\section*{Alloy disorder in a dilute-germanium silicon well}

\subsection*{The model and the claim}

\textbf{Student:} I want a larger valley splitting, so I put germanium into the silicon well, a fraction 0.05 of the sites. What does the random placement cost me in mobility?

\textbf{Lecturer:} For electrons in one subband, with the premises below, the momentum relaxation rate is
\begin{equation}
\frac1\tau=\frac{m}{\hbar^3}\,\Omega\,x(1-x)\,U^2\int_{\rm alloy}\psi(z)^4\,dz .
\end{equation}
Here $m$ is the in-plane mass, $x$ the germanium fraction, $\Omega$ the volume per random site, and $\psi(z)$ the real, normalised subband envelope. In silicon--germanium each atomic site may hold either element, so $\Omega$ is the volume per atom.

\textbf{Student:} And $U$? An atom isn't a single energy.

\textbf{Lecturer:} Replace a silicon atom by a germanium atom. The effective potential changes near that site, and $U\Omega$ is the volume integral of the change. I treat the change as a point. Let $c_j=1$ if site $j$ holds germanium and $c_j=0$ if it holds silicon. The disorder is then
\begin{equation}
V(\mathbf r)=\sum_j U\Omega\,(c_j-x)\,\delta^3(\mathbf r-\mathbf r_j).
\end{equation}

\textbf{Student:} You subtracted $x$. I would have counted germanium atoms as impurities and got a rate proportional to $x$.

\textbf{Lecturer:} Then pure germanium would scatter most, although all its sites are equal. The average potential has the period of the lattice, so it belongs to the crystal and its band. What scatters is the departure from the average. With sites filled independently,
\begin{equation}
\langle c_j-x\rangle=0,\qquad
\langle(c_i-x)(c_j-x)\rangle=x(1-x)\,\delta_{ij}.
\end{equation}
For $i=j$, a germanium site contributes $(1-x)^2$ with probability $x$, and a silicon site $x^2$ with probability $1-x$. The sum is $x(1-x)^2+(1-x)x^2=x(1-x)$. Silicon sites scatter too.

\textbf{Student:} Where is the valley splitting? It was the reason for the germanium.

\textbf{Lecturer:} It drops out under a premise. I take the fluctuation $V$ to act as the identity on the two valley components, and the valley eigenvectors to be independent of the in-plane wavevector. The two eigenvectors are orthogonal, so $V$ has no matrix element between them. Within either one, the matrix element is that of a single valley. The splitting shifts the band edges and leaves the rate alone.

\textbf{Student:} So a fluctuation that mixes valleys is outside the formula.

\textbf{Lecturer:} Yes. The remaining premises are a parabolic, isotropic in-plane band, one subband, no spin flips, no screening of $V$, and a rate taken to second order in $U$.

\subsection*{First derivation: transitions between plane waves}

\textbf{Lecturer:} Put the gas in a box of area $A$. The states are $\psi(z)e^{i\mathbf k\cdot\boldsymbol\rho}/\sqrt A$, with $\boldsymbol\rho$ the in-plane position. The points make the matrix element a sum:
\begin{equation}
M_{\mathbf k'\mathbf k}=\frac{U\Omega}{A}\sum_j(c_j-x)\,\psi(z_j)^2\,
e^{i(\mathbf k-\mathbf k')\cdot\boldsymbol\rho_j}.
\end{equation}

\textbf{Student:} Its square has a double sum with phases. You can't just drop the cross terms.

\textbf{Lecturer:} I average them. For $i\ne j$ the average of $(c_i-x)(c_j-x)$ is zero, whatever the phase. For $i=j$ the phase is one. Hence
\begin{equation}
\langle|M_{\mathbf k'\mathbf k}|^2\rangle
=\frac{U^2\Omega^2}{A^2}\,x(1-x)\sum_j\psi(z_j)^4 .
\end{equation}
A slice of thickness $dz$ contains $A\,dz/\Omega$ sites. If $\psi$ varies slowly from one atomic layer to the next, the sum becomes an integral:
\begin{equation}
\langle|M_{\mathbf k'\mathbf k}|^2\rangle
=\frac{\Omega\,x(1-x)U^2}{A}\,I,\qquad
I=\int_{\rm alloy}\psi^4\,dz .
\end{equation}
One factor of $\Omega$ has cancelled against the density of sites.

\textbf{Student:} And nothing depends on the angle between $\mathbf k$ and $\mathbf k'$.

\textbf{Lecturer:} That will settle the transport weight. Fermi's golden rule gives the transition rate
\begin{equation}
w_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,
\langle|M_{\mathbf k'\mathbf k}|^2\rangle\,\delta(E_{\mathbf k'}-E_{\mathbf k}).
\end{equation}
Now count final states of the same spin and valley. Those with energy below $E=\hbar^2k^2/2m$ fill a disc of area $\pi k^2$, so their number is $A\pi k^2/(2\pi)^2=AmE/(2\pi\hbar^2)$. Its energy derivative is
\begin{equation}
\sum_{\mathbf k'}\delta(E_{\mathbf k'}-E)=\frac{Am}{2\pi\hbar^2}.
\end{equation}

\textbf{Student:} A factor of two for spin?

\textbf{Lecturer:} No. The disorder does not flip spin, so an electron can't reach the other spin states.

\textbf{Student:} Some final states are already full. Where is the exclusion principle?

\textbf{Lecturer:} It cancels in the balance. With occupation $f_{\mathbf k}$, the net loss from $\mathbf k$ to $\mathbf k'$ contains
\begin{equation}
f_{\mathbf k}(1-f_{\mathbf k'})-f_{\mathbf k'}(1-f_{\mathbf k})
=f_{\mathbf k}-f_{\mathbf k'},
\end{equation}
because $w$ is the same in both directions. Multiply the collision term by $\hbar\mathbf k$ and sum to get the total momentum $\mathbf P$:
\begin{equation}
\left.\frac{d\mathbf P}{dt}\right|_{\rm coll}
=-\sum_{\mathbf k}f_{\mathbf k}\sum_{\mathbf k'}
w_{\mathbf k'\mathbf k}\,\hbar(\mathbf k-\mathbf k').
\end{equation}
The rate $w$ is independent of direction, so the term with $\mathbf k'$ sums to zero. What remains is $-\mathbf P/\tau$, with
\begin{equation}
\frac1\tau=\sum_{\mathbf k'}w_{\mathbf k'\mathbf k}
=\frac{2\pi}{\hbar}\,\frac{\Omega x(1-x)U^2I}{A}\,\frac{Am}{2\pi\hbar^2}
=\frac{m}{\hbar^3}\,\Omega x(1-x)U^2I .
\end{equation}

\textbf{Student:} I learned a weight $1-\cos\theta$.

\textbf{Lecturer:} It is in the difference $\mathbf k-\mathbf k'$. Its average over the circle is one, so here the momentum relaxation rate equals the total scattering rate.

\subsection*{Second derivation: rings of scattered current}

\textbf{Student:} I don't trust a result that rests on counting states in a box. Could you get it without the golden rule?

\textbf{Lecturer:} Yes, from a steady wave and its current. Project the Schr\"odinger equation on $\psi(z)$. The in-plane wave $\varphi$ obeys
\begin{equation}
(\nabla^2+k^2)\varphi=\frac{2m}{\hbar^2}\sum_j g_j\,
\delta^2(\boldsymbol\rho-\boldsymbol\rho_j)\,\varphi,\qquad
g_j=U\Omega\,(c_j-x)\,\psi(z_j)^2 .
\end{equation}
Send in $\varphi_0=e^{ikX}$, with $X$ the coordinate along the beam. This is one electron per unit area.

\textbf{Student:} Then you need the wave that leaves one point.

\textbf{Lecturer:} The outgoing solution of $(\nabla^2+k^2)G=\delta^2(\boldsymbol\rho)$ is
\begin{equation}
G(r)=-\frac i4H_0^{(1)}(kr),\qquad H_0^{(1)}=J_0+iY_0 .
\end{equation}
The factor is fixed by the flux of the gradient through a small circle: $2\pi r\,G'(r)\to1$ as $r\to0$. To first order in $U$, site $j$ emits
\begin{equation}
\varphi_j=-\frac{i\,m\,g_j}{2\hbar^2}\,e^{ikX_j}\,H_0^{(1)}(kr_j),
\end{equation}
where $r_j$ is the in-plane distance from the site. The current through a circle of radius $r$ around it is
\begin{equation}
S_j=2\pi r\,\frac{\hbar}{m}\,{\rm Im}\!\left(\varphi_j^*\,\frac{d\varphi_j}{dr}\right)
=2\pi r\,\frac{\hbar}{m}\left(\frac{m g_j}{2\hbar^2}\right)^2\frac{2}{\pi r}
=\frac{m g_j^2}{\hbar^3}.
\end{equation}
The middle step uses the Wronskian $J_0\,dY_0/dr-Y_0\,dJ_0/dr=2/(\pi r)$, with both functions taken at $kr$.

\textbf{Student:} The radius cancels?

\textbf{Lecturer:} It must, since no current is created between two circles. The wavenumber cancels as well, so slow and fast electrons are scattered at the same rate.

\textbf{Student:} But the rings overlap and interfere, with each other and with the beam.

\textbf{Lecturer:} Take these one at a time. Interference between the rings of sites $i$ and $j$ is proportional to $g_ig_j$, whose average vanishes for $i\ne j$. For the beam, split the wave into its average $\bar\varphi$ and the fluctuating part $\varphi_{\rm s}$. Since $\langle\varphi_{\rm s}\rangle=0$, the average current has no cross term:
\begin{equation}
\langle\mathbf j\rangle=\mathbf j[\bar\varphi]+\langle\mathbf j[\varphi_{\rm s}]\rangle .
\end{equation}
The potential is real, so the total current has no source. What the rings gain, the average wave loses.

\textbf{Student:} That is a loss of electrons from the beam. I asked about momentum.

\textbf{Lecturer:} I take the sites to be dense on the scale of $1/k$. The averaged alloy is then uniform in the plane, and $\bar\varphi$ keeps the direction of the incident wave. Each electron it loses takes away $\hbar k$ of beam momentum. A ring is isotropic and carries no net momentum. So the momentum decays at the rate at which electrons leave the beam. Take a patch of area $A$ across which the beam is weakened little. At one electron per unit area,
\begin{equation}
\frac1\tau=\frac1A\sum_j\langle S_j\rangle
=\frac{m}{\hbar^3}\,\frac{U^2\Omega^2x(1-x)}{A}\sum_j\psi(z_j)^4
=\frac{m}{\hbar^3}\,\Omega x(1-x)U^2\int_{\rm alloy}\psi^4\,dz .
\end{equation}
The last step again uses $A\,dz/\Omega$ sites per slice. This is the first result, without a density of states.

\subsection*{The Fang--Howard subband}

\textbf{Student:} Then give me the integral for an actual envelope.

\textbf{Lecturer:} Put an impenetrable wall at $z=0$ and alloy throughout $z>0$. The Fang--Howard envelope is
\begin{equation}
\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},
\end{equation}
with mean depth $3/b$. Its fourth power gives
\begin{equation}
I=\frac{b^6}{4}\int_0^\infty z^4e^{-2bz}\,dz
=\frac{b^6}{4}\,\frac{4!}{(2b)^5}=\frac{3b}{16},
\end{equation}
and therefore
\begin{equation}
\frac1\tau=\frac{3\,m\,b\,\Omega\,x(1-x)U^2}{16\,\hbar^3}.
\end{equation}
Pressing the electrons against the wall raises $b$, and the rate rises in proportion.

\textbf{Student:} Atoms sit in layers. You smeared them out.

\textbf{Lecturer:} Test it. Assume $b=1$ nm$^{-1}$ and layers 0.14 nm apart, the first at the wall. The layer sum divided by the integral is 1.00000.

\textbf{Student:} And my mobility?

\textbf{Lecturer:} I can give the model's. Assume a mass of 0.2 free-electron masses, $\Omega=0.02$ nm$^3$ and $U=0.5$ eV. At your germanium fraction, $1/\tau=0.178$ ps$^{-1}$ and $\tau=5.63$ ps. In a steady field of strength $F$ the force $eF$ balances the loss $mv/\tau$ per electron, so
\begin{equation}
\mu=\frac{v}{F}=\frac{e\tau}{m},
\end{equation}
which is 4.95 m$^2$\,V$^{-1}$\,s$^{-1}$. Because $\tau$ does not depend on energy, the temperature does not enter while the premises hold.

\textbf{Student:} What if I put germanium in the first 3 nm alone and leave pure silicon below?

\textbf{Lecturer:} Keep the same envelope, as a further assumption. The pure part has no site fluctuation, so the integral stops at the slice thickness $\ell$. With $s=2b\ell$,
\begin{equation}
\int_0^\ell\psi^4\,dz=\frac{3b}{16}
\left[1-e^{-s}\left(1+s+\frac{s^2}{2}+\frac{s^3}{6}+\frac{s^4}{24}\right)\right].
\end{equation}
For your slice the bracket is 0.715.

\textbf{Student:} So that fraction of the electrons sits in the alloy?

\textbf{Lecturer:} No. The fraction of charge there is
\begin{equation}
\int_0^\ell\psi^2\,dz=1-e^{-b\ell}\left(1+b\ell+\frac{b^2\ell^2}{2}\right),
\end{equation}
which is 0.577. The rate weights the density by itself, and this slice has a larger share of the scattering than of the charge.

\textbf{Student:} Does a slice at the wall always have a larger share of the scattering than of the charge?

\textbf{Lecturer:} No: I plot both shares against the thickness $\ell$, with the envelope held at $b=1$ nm$^{-1}$, and the curves cross at $\ell=1.6$ nm. A thinner slice holds more of the charge than of the scattering, because the envelope is small near the wall; a thicker one has the larger share of the scattering, until both shares approach one.

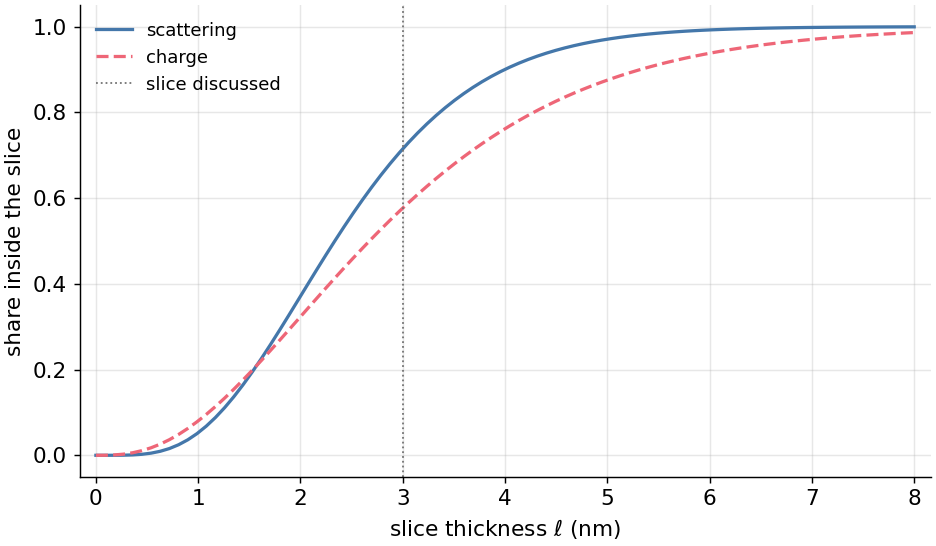

\subsection*{What each route assumes}

\textbf{Student:} Both routes gave the same formula. Did they just share the same assumptions?

\textbf{Lecturer:} They share the model:
\begin{itemize}
\item point-like site potentials, filled independently with the same $x$ throughout the alloy;
\item one parabolic subband, with an envelope smooth on the scale of the layer spacing;
\item disorder that neither flips spin nor mixes valleys, and is not screened;
\item a rate kept to second order in $U$.
\end{itemize}

\textbf{Student:} And the first route by itself?

\textbf{Lecturer:} It assumes that the box is large enough for final states to form a continuum, and that a collision is complete before the next begins. That permits the golden rule and a collision term with independent events. It treats the whole Fermi gas, including the blocking of full states.

\textbf{Student:} The second?

\textbf{Lecturer:} It assumes a steady wave of one electron, outgoing rings, a patch that weakens the beam little, and sites dense on the scale of $1/k$. Current conservation replaces the golden rule. The cancellation of blocking in the first route shows that its rate also applies to a Fermi gas.

\textbf{Student:} Suppose the germanium atoms cluster. Which route survives?

\textbf{Lecturer:} Neither final formula does. The averages $\langle(c_i-x)(c_j-x)\rangle$ for $i\ne j$ are then nonzero. In the first route they restore the phases in $|M|^2$, and in the second they restore the interference between rings. The scattering can then depend on angle, and the weight $1-\cos\theta$ has to be kept.